Dear Ines,

The intensity scattered by a liquid of linear molecules depends on how the molecules are placed and how they are turned relative to one another. The six problems below take the molecular Ornstein–Zernike (OZ) equation from an integral over positions and orientations to a few small matrix equations, and then to an intensity for a model of liquid N₂.

CONVENTIONS

The liquid is uniform and isotropic with number density ρ. Molecule i has its centre at 𝐫ᵢ and its axis along the unit vector 𝐮ᵢ, whose direction is ωᵢ. The separation is 𝐫 = 𝐫₂ − 𝐫₁. The total correlation function h and the direct correlation function c obey

h(12) = c(12) + (ρ/4π) ∫d𝐫₃ ∫dω₃ c(13) h(32).   (OZ)

Both functions are taken to be integrable over 𝐫 and square-integrable over orientations.

The spherical harmonics Y are orthonormal and carry the Condon–Shortley phase. I use the normalised harmonics y(m,χ;ω) = √(4π) Y(m,χ;ω). They obey

(1/4π) ∫dω y*(m,χ;ω) y(n,χ′;ω) = δ(m,n) δ(χ,χ′),
y(m,−χ;ω) = (−1)^χ y*(m,χ;ω).

For the direction of a separation or of a wavevector I use R(l,λ) = y(l,λ)/√(2l+1), which equals δ(λ,0) on the z axis. The symbol 3j(m n l; μ ν λ) is the Wigner 3j symbol with m, n, l in its upper row and μ, ν, λ in its lower row.

A rotationally invariant pair function f, which stands for h or c, has the expansion

f(12) = Σ(m,n,l) f(mnl;r) Ψ(mnl),
Ψ(mnl) = Σ(μ,ν,λ) 3j(m n l; μ ν λ) y(m,μ;ω₁) y(n,ν;ω₂) R(l,λ;𝐫̂).

PROBLEM 1. WHICH COEFFICIENTS SURVIVE?

A homonuclear molecule is unchanged by 𝐮 → −𝐮, and the liquid is its own mirror image. Find the allowed ranks, the effect of exchanging the two molecules, and the number of coefficients with m and n up to 4.

Solution. The symmetries of the molecules and of the liquid are symmetries of h. The OZ equation keeps its form under them and determines c from h, so c has them too.

A harmonic of rank m changes by (−1)^m when its direction is reversed. Reversing 𝐮₁ alone therefore multiplies Ψ(mnl) by (−1)^m. As f is unchanged and the Ψ are linearly independent, m is even. The same argument for 𝐮₂ makes n even.

Inversion reverses 𝐮₁, 𝐮₂ and 𝐫 together and multiplies Ψ(mnl) by (−1)^(m+n+l). Hence m+n+l is even, and with m and n even, l is even as well.

Exchanging the molecules swaps ω₁ with ω₂ and reverses 𝐫. The reversal gives (−1)^l. Swapping the first two columns of the 3j symbol gives (−1)^(m+n+l). Together they turn Ψ(mnl) into (−1)^(m+n) Ψ(nml), so for even ranks

f(nml;r) = f(mnl;r).

The triangle rule |m−n| ≤ l ≤ m+n now gives the count:

(m,n) = (0,0): l = 0
(0,2) and (2,0): l = 2
(0,4) and (4,0): l = 4
(2,2): l = 0, 2, 4
(2,4) and (4,2): l = 2, 4, 6
(4,4): l = 0, 2, 4, 6, 8

That makes 1 + 2 + 2 + 3 + 6 + 5 = 19 coefficients. Exchange symmetry leaves 14 of them independent.

PROBLEM 2. GO TO WAVEVECTOR SPACE

Define f(𝐤,ω₁,ω₂) = ∫d𝐫 exp(i𝐤·𝐫) f(12). Find the coefficients f(mnl;k) and the form of the OZ equation. Then evaluate the transform for f(mnl;r) = A (r/s)^l exp(−r²/2s²), where A is a number and s a length.

Solution. The Rayleigh expansion and the addition theorem give

exp(i𝐤·𝐫) = Σ(l,λ) i^l (2l+1) j_l(kr) R(l,λ;𝐤̂) R*(l,λ;𝐫̂),

where j_l is the spherical Bessel function. The integral of R*(l,λ;𝐫̂) R(l′,λ′;𝐫̂) over all directions is 4π/(2l+1) for equal indices and zero otherwise. The transform therefore replaces R(l,λ;𝐫̂) by R(l,λ;𝐤̂) and leaves the rest of Ψ(mnl) alone:

f(mnl;k) = 4π i^l ∫₀^∞ dr r² j_l(kr) f(mnl;r).

In the OZ integral the separations add, 𝐫₂ − 𝐫₁ = (𝐫₃ − 𝐫₁) + (𝐫₂ − 𝐫₃). The convolution theorem turns the integral over 𝐫₃ into a product:

h(𝐤,ω₁,ω₂) = c(𝐤,ω₁,ω₂) + (ρ/4π) ∫dω₃ c(𝐤,ω₁,ω₃) h(𝐤,ω₃,ω₂).

For the given function, insert the power series

j_l(x) = Σ(p≥0) (−1)^p x^(l+2p) / [2^p p! (2l+2p+1)!!]

and integrate term by term with

∫₀^∞ dr r^(2l+2p+2) exp(−r²/2s²) = √(π/2) (2l+2p+1)!! s^(2l+2p+3).

The double factorials cancel. What remains is the series of an exponential, and it converges absolutely, which justifies the exchange of sum and integral. The result is

f(mnl;k) = i^l (2π)^(3/2) s³ A (ks)^l exp(−k²s²/2).

For even l the factor i^l is +1 or −1, so these coefficients are real.

PROBLEM 3. LOOK ALONG THE WAVEVECTOR

Choose the z axis along 𝐤 and measure all orientations from it. Show that f is then described by matrices Fᵪ with elements

Fᵪ(m,n) = Σ(l) 3j(m n l; χ −χ 0) f(mnl;k),

and find the way back from Fᵪ to f(mnl;k).

Solution. Rotational invariance permits this choice of axis. On it R(l,λ;𝐤̂) = δ(λ,0), so λ = 0. A 3j symbol vanishes unless its lower row sums to zero, hence ν = −μ. Writing χ for μ,

f(𝐤,ω₁,ω₂) = Σ(χ) Σ(m,n) Fᵪ(m,n) y(m,χ;ω₁) y(n,−χ;ω₂),

with Fᵪ(m,n) as stated. This is Blum's χ-transform. The index χ is the projection of the angular rank on 𝐤, so |χ| cannot exceed m or n.

Reversing the signs in the lower row multiplies a 3j symbol by (−1)^(m+n+l), which is +1 here. Therefore F₋ᵪ = Fᵪ, and the values χ ≥ 0 suffice. The same sign rule, the column swap and f(nml;k) = f(mnl;k) show that each Fᵪ is a symmetric matrix.

For the way back, use the orthogonality of the 3j symbols,

Σ(χ) 3j(m n l; χ −χ 0) 3j(m n l′; χ −χ 0) = δ(l,l′)/(2l+1),

for l and l′ allowed by the triangle rule. Multiplying Fᵪ(m,n) by a 3j symbol and summing over χ isolates one coefficient:

f(mnl;k) = (2l+1) Σ(χ) 3j(m n l; χ −χ 0) Fᵪ(m,n),

where χ runs over negative and positive values.

PROBLEM 4. SPLIT THE OZ EQUATION INTO BLOCKS

Insert the expansion of Problem 3 for h and c into the OZ equation in wavevector space. Show that different χ do not mix, and find the equation for each χ. What happens if c has no ranks above nmax?

Solution. The integral over the third molecule contains

(1/4π) ∫dω₃ y(n′,−χ;ω₃) y(m′,χ′;ω₃).

Here y(n′,−χ) = (−1)^χ y*(n′,χ), and orthonormality reduces the integral to (−1)^χ δ(n′,m′) δ(χ,χ′). Both the projection and the rank are thus handed on unchanged through molecule 3. Comparing the coefficients of y(m,χ;ω₁) y(n,−χ;ω₂) gives

Hᵪ = Cᵪ + (−1)^χ ρ Cᵪ Hᵪ.

Let E be the unit matrix and let E − (−1)^χ ρ Cᵪ be invertible. Then

Hᵪ = [E − (−1)^χ ρ Cᵪ]⁻¹ Cᵪ.

The inverse commutes with Cᵪ, so the two factors may be swapped, and the equation can equally be written

Hᵪ = Cᵪ + (−1)^χ ρ Hᵪ Cᵪ.

This is the block form of the OZ equation.

Now let c have no ranks above nmax. Rows of Cᵪ beyond nmax are zero, and the first form of the equation makes the same rows of Hᵪ zero. The second form does this for the columns. The truncated equations are then closed: there is one matrix equation for each |χ| = 0, 1, …, nmax, and its rows and columns carry the allowed ranks from |χ| to nmax.

A case that can be solved without blocks confirms the sign. Take c(𝐤,ω₁,ω₂) = b P₂(𝐮₁·𝐮₂), with P₂ the Legendre polynomial and b a function of k. By the addition theorem, averaging P₂(𝐮₁·𝐮₃) P₂(𝐮₃·𝐮₂) over ω₃ gives P₂(𝐮₁·𝐮₂)/5. The OZ equation is therefore solved by

h = b P₂(𝐮₁·𝐮₂)/(1 − ρb/5).

In blocks, the addition theorem gives Cᵪ(2,2) = (−1)^χ b/5. The block equation yields Hᵪ(2,2) = (−1)^χ (b/5)/(1 − ρb/5) for every χ, which is the same h. Without the factor (−1)^χ the denominator for χ = ±1 would become 1 + ρb/5, and h would no longer depend on 𝐮₁·𝐮₂ alone.

PROBLEM 5. WHAT DOES YOUR DETECTOR SEE?

Let each molecule be rigid, with two atoms of unit scattering amplitude at ±L𝐮/2 from its centre. For N molecules and k ≠ 0, the static intensity per molecule is

I(k) = (1/N) ⟨|Σ(j) A(ωⱼ) exp(i𝐤·𝐫ⱼ)|²⟩,  A(ω) = 2 cos(½kL cos θ),

where θ is the angle between 𝐮 and 𝐤. Express I(k) through the blocks.

Solution. The terms with a molecule paired with itself give the orientational average of A²:

(1/4π) ∫dω A² = 2 + 2 sin(kL)/(kL).

Distinct molecules have the pair density (ρ/4π)² [1 + h(12)]. For k ≠ 0 the constant 1 drops out of the Fourier integral, and the pairs contribute

ρ (1/4π)² ∫dω₁ ∫dω₂ A(ω₁) A(ω₂) h(𝐤,ω₁,ω₂).

The Rayleigh expansion of the cosine contains even ranks, with y(m,0) = √(2m+1) P_m:

A(ω) = Σ(m even) a_m y(m,0;ω),  a_m = 2 i^m √(2m+1) j_m(kL/2).

As A does not depend on the azimuth around 𝐤, its average with y(m,χ;ω) is a_m for χ = 0 and zero for every other χ. Hence

I(k) = 2 + 2 sin(kL)/(kL) + ρ Σ(m,n) a_m H₀(m,n) a_n.

For this isotropic liquid the static intensity contains the block χ = 0 and no other. The blocks with χ ≠ 0 describe how the molecules are turned about 𝐤 relative to each other, and I(k) carries no direct information on them.

PROBLEM 6. LIQUID N₂ WITH EVEN RANKS UP TO 4

Treat liquid N₂ as a model of rigid homonuclear molecules with an assumed density ρ = 0.017 Å⁻³ and an assumed bond length L = 1.1 Å. The direct correlation function has the form of Problem 2,

c(mnl;r) = A(mnl) (r/s)^l exp(−r²/2s²),

with an assumed range s = 1 Å and these assumed amplitudes:

A(000) = −20
A(022) = 2,  A(044) = 0.2
A(220) = −10,  A(222) = −1,  A(224) = 0.3
A(242) = 0.5,  A(244) = −0.1,  A(246) = 0.02
A(440) = −2,  A(442) = 0.3,  A(444) = 0.05
A(446) = 0.01,  A(448) = 0.002

The remaining five follow from A(nml) = A(mnl). Set up the blocks, solve them at k = 2 Å⁻¹, and find the leading coefficients of h and the intensity. All results are those of the model.

Solution. The ranks are 0, 2 and 4, and block χ keeps those that are at least |χ|:

χ = 0: ranks 0, 2, 4, a 3×3 matrix
χ = 1: ranks 2, 4, a 2×2 matrix
χ = 2: ranks 2, 4, a 2×2 matrix
χ = 3: rank 4, a single number
χ = 4: rank 4, a single number

The blocks have 9 + 4 + 4 + 1 + 1 = 19 elements, as many as there are coefficients in Problem 1. The χ-transform rearranges the information and loses none of it.

Step 1: coefficients at k. Problem 2 gives

ρc(mnl;k) = i^l g (ks)^l A(mnl),  g = (2π)^(3/2) ρs³ exp(−k²s²/2) = 0.0362.

For example, ρc(000;k) = −0.725 and ρc(220;k) = −0.362.

Step 2: χ-transform. The sums over l give the dimensionless blocks ρCᵪ. Rows are separated by semicolons:

ρC₀ = [ −0.725, −0.130, 0.0387 ; −0.130, −0.155, −0.0161 ; 0.0387, −0.0161, −0.00722 ]
ρC₁ = [ 0.207, 0.00678 ; 0.00678, 0.0183 ]
ρC₂ = [ −0.120, −0.0249 ; −0.0249, −0.0256 ]
ρC₃ = 0.0291
ρC₄ = −0.0320

Step 3: solve each block. The signs in E − (−1)^χ ρCᵪ alternate:

χ = 0, 2, 4: ρHᵪ = (E − ρCᵪ)⁻¹ ρCᵪ
χ = 1, 3: ρHᵪ = (E + ρCᵪ)⁻¹ ρCᵪ

The matrices to be inverted have positive eigenvalues in all five blocks, so the inverses exist. The solutions are

ρH₀ = [ −0.415, −0.0660, 0.0235 ; −0.0660, −0.127, −0.0165 ; 0.0235, −0.0165, −0.00600 ]
ρH₁ = [ 0.172, 0.00552 ; 0.00552, 0.0179 ]
ρH₂ = [ −0.107, −0.0216 ; −0.0216, −0.0245 ]
ρH₃ = 0.0283
ρH₄ = −0.0310

Step 4: go back to the coefficients. The inverse transform of Problem 3, with each χ > 0 counted twice, gives

ρh(000;k) = −0.415
ρh(022;k) = −0.148
ρh(220;k) = −0.306
ρh(222;k) = 0.101
ρh(224;k) = 0.143

The coefficient h(220;k) belongs to Ψ(220) = √5 P₂(𝐮₁·𝐮₂), a part of the correlation that depends on the mutual angle of the two axes alone. It draws on χ = 0, 1 and 2. If the factor (−1)^χ were left out in the block χ = 1, ρh(220;k) would come out as −0.386. The intensity would not reveal the mistake, because it contains H₀ alone.

Step 5: the intensity. The molecular amplitudes of Problem 5 are a₀ = 1.62, a₂ = −0.331 and a₄ = 0.00880. The two parts of the intensity are

single molecules: 2 + 2 sin(kL)/(kL) = 2.73
pairs: ρ Σ(m,n) a_m H₀(m,n) a_n = −1.03

and their sum is I(k) = 1.70 per molecule. The pair term needs no ranks above 4, since H₀ has none. The pairs lower the intensity at this wavevector.

Step 5 is repeated here over a range of k, with ρ = 0.017 Å⁻³, L = 1.1 Å, s = 1 Å and all amplitudes A(mnl) held fixed; the vertical line marks k = 2 Å⁻¹. The gap between the curves is the pair term, which takes away most of the single-molecule intensity at small k and fades at large k. Their sum therefore rises to a maximum before it joins the single-molecule curve.

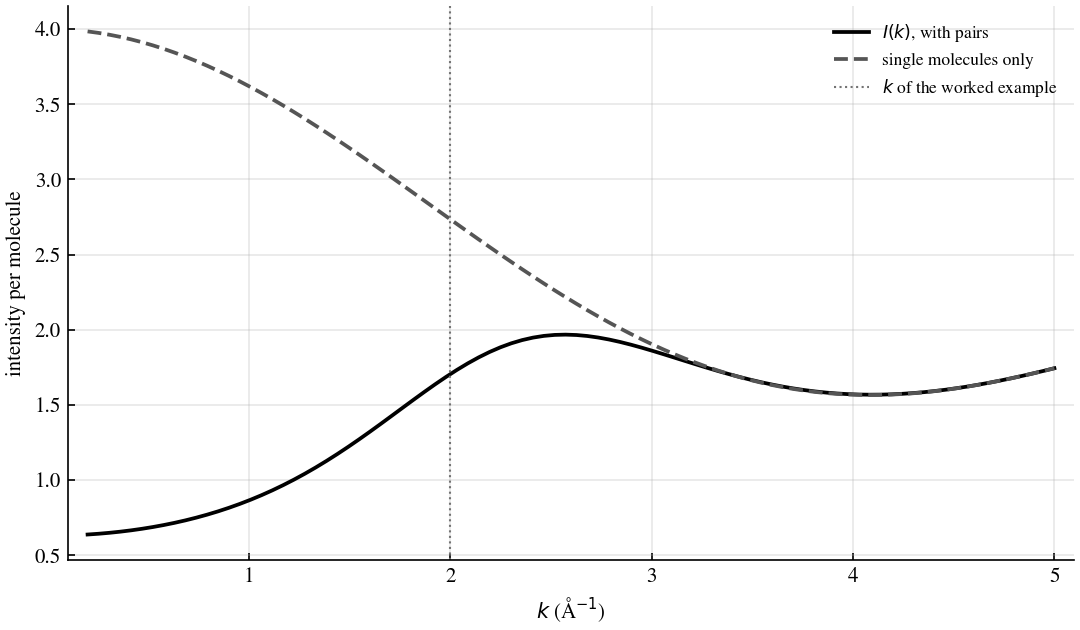

The OZ equation for this model of liquid N₂ has thus become five independent matrix equations at each k, Hᵪ = Cᵪ + (−1)^χ ρHᵪCᵪ with χ = 0 to 4, and of their solutions the static intensity contains only H₀.

Yours,
Henrik